\section*{Appendix: Capture efficiency of a close-coupled showerhead}

\subsection*{1. Premises and conventions}

A carrier gas enters a flat cylindrical gap through a showerhead, turns outward and leaves at the rim, while a dilute precursor diffuses to the susceptor. The quantity sought is the fraction of the injected precursor that the susceptor takes up. For InGaN growth the precursor is trimethylindium and the carrier is a mixture of N$_2$ and NH$_3$.

The coordinate $z$ is measured upward from the susceptor, which lies at $z=0$. The showerhead face lies at $z=H$, the radius is $r$, and the rim of the region considered is at $r=R_0$. The radial velocity $u$ is positive outward, and the axial velocity $w$ is positive upward. The scaled height is $\zeta=z/H$, and a prime denotes $d/d\zeta$. The derivation rests on the following premises.

\begin{enumerate}
\item The state is steady and axisymmetric. The gap has one temperature, and the gas has constant density $\rho$, constant kinematic viscosity $\nu$ and constant precursor diffusivity $D$.
\item The showerhead acts as a uniform source: at $z=H$ the gas has $w=-V$ and $u=0$, with $V>0$. The susceptor is at rest and, because the precursor is dilute, its uptake causes no net gas velocity there, so $u=w=0$ at $z=0$.
\item At the rim the gas leaves with the same velocity profile that the interior solution has at $r=R_0$. End effects of the exhaust are thereby excluded.
\item The flow is slow and viscous: the Reynolds number $\mathrm{Re}=VH/\nu$ tends to zero. Section 7 derives the first correction in $\mathrm{Re}$.
\item Indium moves by convection and Fickian diffusion. If trimethylindium breaks up in the gas, its indium-bearing fragments have the same $D$, and no indium is lost to particles or to the showerhead. The total indium concentration $c$ then obeys a transport equation without a source. Thermal diffusion is left out.
\item The susceptor is a perfect absorber, so $c=0$ at $z=0$.
\item The feed carries indium at concentration $c_{\rm in}$, and the net indium flux through the showerhead face equals the supplied flux $Vc_{\rm in}$ at each radius.
\item The rim has no radial diffusive flux: $\partial c/\partial r=0$ at $r=R_0$.
\end{enumerate}

The capture efficiency $\eta$ is the downward indium flux into the susceptor divided by $Vc_{\rm in}$. The transport Péclet number is
\begin{equation}
\mathrm{Pe}=\frac{VH}{D}.
\end{equation}

\subsection*{2. The flow in the gap}

Uniform injection suggests an axial velocity that depends on height alone. Set
\begin{equation}
w=-V f(\zeta).
\end{equation}
Continuity for constant density reads
\begin{equation}
\frac1r\frac{\partial (ru)}{\partial r}+\frac{\partial w}{\partial z}=0 .
\end{equation}
Integration from the axis, where $ru=0$, gives
\begin{equation}
u=\frac{Vr}{2H}f'(\zeta).
\end{equation}

In the axial momentum equation, the inertial term $w\,\partial w/\partial z$ and the viscous term $\nu\,\partial^2w/\partial z^2$ depend on $z$ alone. Hence $\partial p/\partial z$ is independent of $r$, and
\begin{equation}
\frac{\partial^2p}{\partial z\,\partial r}=0 .
\end{equation}
A gravitational force along $z$ leaves this conclusion unchanged, since its density is constant.

In the radial momentum equation, the radial part of the viscous operator vanishes because $u$ is proportional to $r$. What remains is
\begin{equation}
\frac{V^2r}{4H^2}f'^2-\frac{V^2r}{2H^2}ff''
=-\frac1\rho\frac{\partial p}{\partial r}+\frac{\nu Vr}{2H^3}f''' .
\end{equation}
Differentiate with respect to $\zeta$. The pressure term drops out. On the left, the two products $f'f''$ cancel, leaving $-V^2r\,ff'''/(2H^2)$. Division by $\nu Vr/(2H^3)$ gives
\begin{equation}
f''''+\mathrm{Re}\,ff'''=0 .
\end{equation}

For $\mathrm{Re}\to0$ this becomes $f''''=0$, so $f$ is a cubic polynomial. The velocity conditions on the two plates are
\begin{equation}
f(0)=0,\qquad f'(0)=0,\qquad f(1)=1,\qquad f'(1)=0 .
\end{equation}
The first two leave $f=a\zeta^2+b\zeta^3$. The other two require $a+b=1$ and $2a+3b=0$, so $a=3$ and $b=-2$:
\begin{equation}
f=3\zeta^2-2\zeta^3 .
\end{equation}
This velocity field satisfies the slow-flow equations and the conditions on both plates and at the rim. Since a slow viscous flow with prescribed boundary velocities is unique, it is the flow required by the premises.

Two properties are used below. First, $f'=6\zeta(1-\zeta)\ge0$ in the gap, so the radial velocity is nowhere inward. Second,
\begin{equation}
1-f=(1-\zeta)^2(1+2\zeta),
\end{equation}
which is positive for $0\le\zeta<1$.

\subsection*{3. Why the concentration is independent of radius}

The indium balance is
\begin{equation}
u\frac{\partial c}{\partial r}+w\frac{\partial c}{\partial z}
=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2c}{\partial z^2}\right].
\end{equation}
At the showerhead, the downward flux is the sum of a convective and a diffusive part. Premise 7 therefore states
\begin{equation}
Vc+D\frac{\partial c}{\partial z}=Vc_{\rm in}\qquad(z=H).
\end{equation}
The coefficient $w$ and the conditions on both plates contain no $r$. A function $c(z)$ makes the radial convection and radial diffusion terms zero and satisfies the rim condition. It remains to show that no second solution exists.

Let $e$ be the difference of two solutions. It obeys the same balance with $e=0$ on the susceptor, $\partial e/\partial r=0$ at the rim and $D\,\partial e/\partial z=-Ve$ at the showerhead. Multiply its balance by $e$ and integrate over the gap. With $\nabla\cdot\mathbf u=0$ and the divergence theorem,
\begin{equation}
D\int|\nabla e|^2\,d\Omega+\oint\left(\tfrac12e^2\,\mathbf u\cdot\mathbf n-De\,\mathbf n\cdot\nabla e\right)dS=0,
\end{equation}
where $\mathbf n$ is the outward normal. The susceptor contributes zero. On the showerhead $\mathbf u\cdot\mathbf n=-V$, so the bracket equals $-Ve^2/2+Ve^2=Ve^2/2$. At the rim it equals $ue^2/2$, which is not negative because $f'\ge0$. All terms are thus nonnegative and sum to zero. Hence $\nabla e=0$, and since $e=0$ on the susceptor, $e=0$ everywhere.

The solution is therefore $c=c(z)$. The indium flux to the susceptor, and with it $\eta$, has the same value at every radius $r<R_0$.

\subsection*{4. Solution of the transport equation}

Write $C(\zeta)=c/c_{\rm in}$. Inserting $w=-Vf$ and multiplying the balance by $H^2/(Dc_{\rm in})$ gives
\begin{equation}
C''+\mathrm{Pe}\,f\,C'=0 .
\end{equation}
This is a first-order equation for $C'$. Define
\begin{equation}
g(\zeta)=\int_0^\zeta f(s)\,ds=\zeta^3-\frac{\zeta^4}{2},\qquad g(1)=\frac12 .
\end{equation}
Then, with a constant $A=C'(0)$,
\begin{equation}
C'(\zeta)=A\,e^{-\mathrm{Pe}\,g(\zeta)} .
\end{equation}
The absorber condition $C(0)=0$ fixes the second integration constant:
\begin{equation}
C(\zeta)=A\int_0^\zeta e^{-\mathrm{Pe}\,g(s)}\,ds .
\end{equation}

The showerhead condition in scaled form is
\begin{equation}
\mathrm{Pe}\,C(1)+C'(1)=\mathrm{Pe} .
\end{equation}
Let
\begin{equation}
I(\mathrm{Pe})=\int_0^1\exp\left[-\mathrm{Pe}\left(\zeta^3-\frac{\zeta^4}{2}\right)\right]d\zeta .
\end{equation}
Since $C(1)=AI$ and $C'(1)=Ae^{-\mathrm{Pe}/2}$,
\begin{equation}
A=\frac{\mathrm{Pe}}{\mathrm{Pe}\,I+e^{-\mathrm{Pe}/2}} .
\end{equation}

At the susceptor the gas is at rest, so the flux into it is diffusive:
\begin{equation}
J=D\left.\frac{dc}{dz}\right|_{z=0}=\frac{Dc_{\rm in}}{H}A .
\end{equation}
Division by $Vc_{\rm in}$ gives $\eta=A/\mathrm{Pe}$, and therefore
\begin{equation}
\boxed{\;\eta=\frac{1}{\mathrm{Pe}\,I(\mathrm{Pe})+e^{-\mathrm{Pe}/2}}\;}
\end{equation}

The exponential in the denominator comes from diffusion at the showerhead face. There the concentration is
\begin{equation}
C(1)=1-\eta\,e^{-\mathrm{Pe}/2},
\end{equation}
which lies below the feed value. Prescribing $C(1)=1$ instead would give a flux ratio $J/(Vc_{\rm in})=1/(\mathrm{Pe}\,I)$. Because $I\to1$ for $\mathrm{Pe}\to0$, that ratio grows without bound: a fixed face concentration lets diffusion supply more indium than the feed $Vc_{\rm in}$ brings. The flux condition of premise 7 is the one that conserves the supplied indium.

\subsection*{5. Conservation check and bounds}

Consider the part of the gap inside a radius $a<R_0$. Its feed is $\pi a^2Vc_{\rm in}$. Indium leaves through the side surface by convection, since $\partial c/\partial r=0$. The escaping fraction is
\begin{equation}
\frac{1}{\pi a^2Vc_{\rm in}}\int_0^H2\pi a\,u(a,z)\,c(z)\,dz=\int_0^1f'C\,d\zeta .
\end{equation}
The radius cancels here too. Integration by parts, with $f(0)=0$ and $f(1)=1$, gives
\begin{equation}
\int_0^1f'C\,d\zeta=C(1)-\int_0^1fC'\,d\zeta .
\end{equation}
From the transport equation, $fC'=-C''/\mathrm{Pe}$, so
\begin{equation}
\int_0^1f'C\,d\zeta=C(1)+\frac{C'(1)-C'(0)}{\mathrm{Pe}}=1-\eta .
\end{equation}
The last step uses the showerhead condition. Captured and escaping fractions add to one.

To bound $\eta$, denote the denominator of the boxed result by $\Lambda$. Since $g'=f$,
\begin{equation}
e^{-\mathrm{Pe}/2}=1-\mathrm{Pe}\int_0^1f\,e^{-\mathrm{Pe}\,g}\,d\zeta ,
\end{equation}
and hence
\begin{equation}
\Lambda=1+\mathrm{Pe}\int_0^1(1-f)\,e^{-\mathrm{Pe}\,g}\,d\zeta .
\end{equation}
The integrand is positive for $\zeta<1$. Thus $\Lambda>1$ and $0<\eta<1$ for every $\mathrm{Pe}>0$.

The efficiency also falls steadily with $\mathrm{Pe}$. Differentiation of $\Lambda=\mathrm{Pe}\,I+e^{-\mathrm{Pe}/2}$ gives
\begin{equation}
\frac{d\Lambda}{d\mathrm{Pe}}=\int_0^1(1-\mathrm{Pe}\,g)e^{-\mathrm{Pe}\,g}\,d\zeta-\frac12e^{-\mathrm{Pe}/2}.
\end{equation}
Integrating the derivative of $\zeta e^{-\mathrm{Pe}\,g}$ over the gap yields
\begin{equation}
e^{-\mathrm{Pe}/2}=\int_0^1(1-\mathrm{Pe}\,\zeta f)e^{-\mathrm{Pe}\,g}\,d\zeta .
\end{equation}
With $\zeta f/2-g=\zeta^3(1-\zeta)/2$, the two relations combine to
\begin{equation}
\frac{d\Lambda}{d\mathrm{Pe}}=\frac12\int_0^1\left[1+\mathrm{Pe}\,\zeta^3(1-\zeta)\right]e^{-\mathrm{Pe}\,g}\,d\zeta>0 .
\end{equation}
A larger injection velocity or gap, or a smaller diffusivity, therefore lowers the captured fraction.

\subsection*{6. Limits and dependence on pressure}

For small $\mathrm{Pe}$, expand the exponential in the second form of $\Lambda$. The two integrals needed are
\begin{equation}
\int_0^1(1-f)\,d\zeta=\frac12,\qquad\int_0^1(1-f)g\,d\zeta=\frac1{40}.
\end{equation}
They give $\Lambda=1+\mathrm{Pe}/2-\mathrm{Pe}^2/40+O(\mathrm{Pe}^3)$, and inversion yields
\begin{equation}
\eta=1-\frac{\mathrm{Pe}}2+\frac{11}{40}\mathrm{Pe}^2+O(\mathrm{Pe}^3).
\end{equation}
Diffusion then delivers nearly all the feed to the absorber.

For large $\mathrm{Pe}$, put $s=\mathrm{Pe}^{1/3}\zeta$. The integrand of $I$ tends to $e^{-s^3}$ at fixed $s$. Since $g\ge\zeta^3/2$ in the gap, it is bounded by the integrable function $e^{-s^3/2}$. Dominated convergence gives
\begin{equation}
\mathrm{Pe}^{1/3}I\to\int_0^\infty e^{-s^3}\,ds=\Gamma\left(\tfrac43\right),
\qquad
\eta\sim\frac{\mathrm{Pe}^{-2/3}}{\Gamma(4/3)} .
\end{equation}
Because $\mathrm{Re}=\mathrm{Pe}\,D/\nu$, this limit agrees with the slow-flow premise if $\nu/D$ grows faster than $\mathrm{Pe}$.

The Péclet number is varied in the plot, which compares the boxed efficiency, taken for $\mathrm{Re}\to0$, with its large-$\mathrm{Pe}$ limit. At small $\mathrm{Pe}$ the efficiency lies close to complete capture; as $\mathrm{Pe}$ grows it bends down and approaches the power law from below.

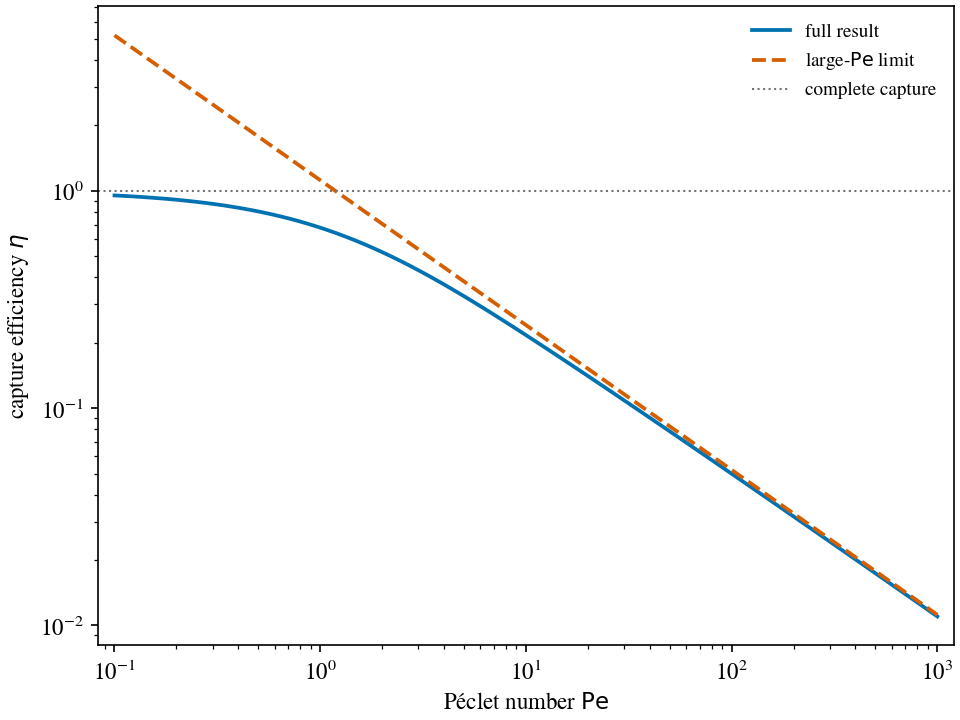

The pressure dependence follows for a dilute ideal gas of fixed composition and temperature. Let $\Phi$ be the total number of molecules injected per area and time. Then $V=\Phi k_{\rm B}T/p$. Chapman--Enskog theory gives $D=B/p$ with $B$ independent of pressure, so
\begin{equation}
\mathrm{Pe}=\frac{\Phi k_{\rm B}TH}{B}.
\end{equation}
At fixed $\Phi$, the pressure cancels from $\mathrm{Pe}$ and from $\eta$. At fixed $V$, by contrast, $\mathrm{Pe}$ is proportional to $p$, and raising the pressure lowers $\eta$.

\subsection*{7. First correction from inertia}

The transport solution of Section 4 used the values of $f$ on the plates, not its cubic form. For a general profile with $G(\zeta)=\int_0^\zeta f\,ds$ it gives
\begin{equation}
\frac1\eta=\mathrm{Pe}\int_0^1e^{-\mathrm{Pe}\,G}\,d\zeta+e^{-\mathrm{Pe}\,G(1)} .
\end{equation}
Let $f_0=3\zeta^2-2\zeta^3$ and expand the flow as $f=f_0+\mathrm{Re}\,f_1+O(\mathrm{Re}^2)$. Since $f_0'''=-12$, the flow equation at first order is
\begin{equation}
f_1''''=12f_0=36\zeta^2-24\zeta^3 ,
\end{equation}
with $f_1$ and $f_1'$ zero on both plates. Four integrations give $\zeta^6/10-\zeta^7/35$ plus a cubic polynomial. The conditions at $\zeta=0$ remove its constant and linear terms, and those at $\zeta=1$ fix the other two coefficients:
\begin{equation}
f_1=\frac{13}{70}\zeta^2-\frac{9}{35}\zeta^3+\frac{\zeta^6}{10}-\frac{\zeta^7}{35}.
\end{equation}
Its integral from the susceptor is
\begin{equation}
G_1=\frac{13}{210}\zeta^3-\frac{9}{140}\zeta^4+\frac{\zeta^7}{70}-\frac{\zeta^8}{280},
\qquad G_1(1)=\frac1{120}.
\end{equation}
Linearizing $1/\eta$ in $G=g+\mathrm{Re}\,G_1$ gives the relative change of the boxed efficiency,
\begin{equation}
\frac{\delta\eta}{\eta}=\mathrm{Re}\,\mathrm{Pe}\,\eta\left[\mathrm{Pe}\int_0^1G_1e^{-\mathrm{Pe}\,g}\,d\zeta+\frac{e^{-\mathrm{Pe}/2}}{120}\right],
\end{equation}
to first order in $\mathrm{Re}$.

\subsection*{8. Numerical illustration: indium supply for InGaN}

Take a model reactor fed with trimethylindium in N$_2$ and NH$_3$ at 400 mbar. The gap is 10 mm, and the injection velocity, taken at the gap temperature and pressure, is 10 mm/s. The feed contains 10 parts per million of trimethylindium by molecule number. The model assumes a uniform gap temperature of 700 K, an indium diffusivity of 1.0 cm$^2$/s and a kinematic viscosity of 2.0 cm$^2$/s, both at the stated pressure.

These inputs give $\mathrm{Pe}=1$ and $\mathrm{Re}=0.500$. Numerical integration yields $I=0.870$, and the boxed result becomes
\begin{equation}
\eta=\frac{1}{1\times 0.870+0.607}=0.677.
\end{equation}
The susceptor thus captures 67.7 percent of the injected indium at each radius, and 32.3 percent leaves with the gas. The concentration at the showerhead face is 0.589 of the feed value. The first-order inertial correction raises $\eta$ by 0.28 percent of its value.

Each trimethylindium molecule carries one indium atom, so the ideal-gas feed concentration is $c_{\rm in}=x\,p/(k_{\rm B}T)$, with $x$ the molecular fraction in the feed. The supplied flux $Vc_{\rm in}$ is 0.414 atoms per nm$^2$ and second. Multiplication by $\eta$ gives a captured flux of 0.280 indium atoms per nm$^2$ and second for this model reactor.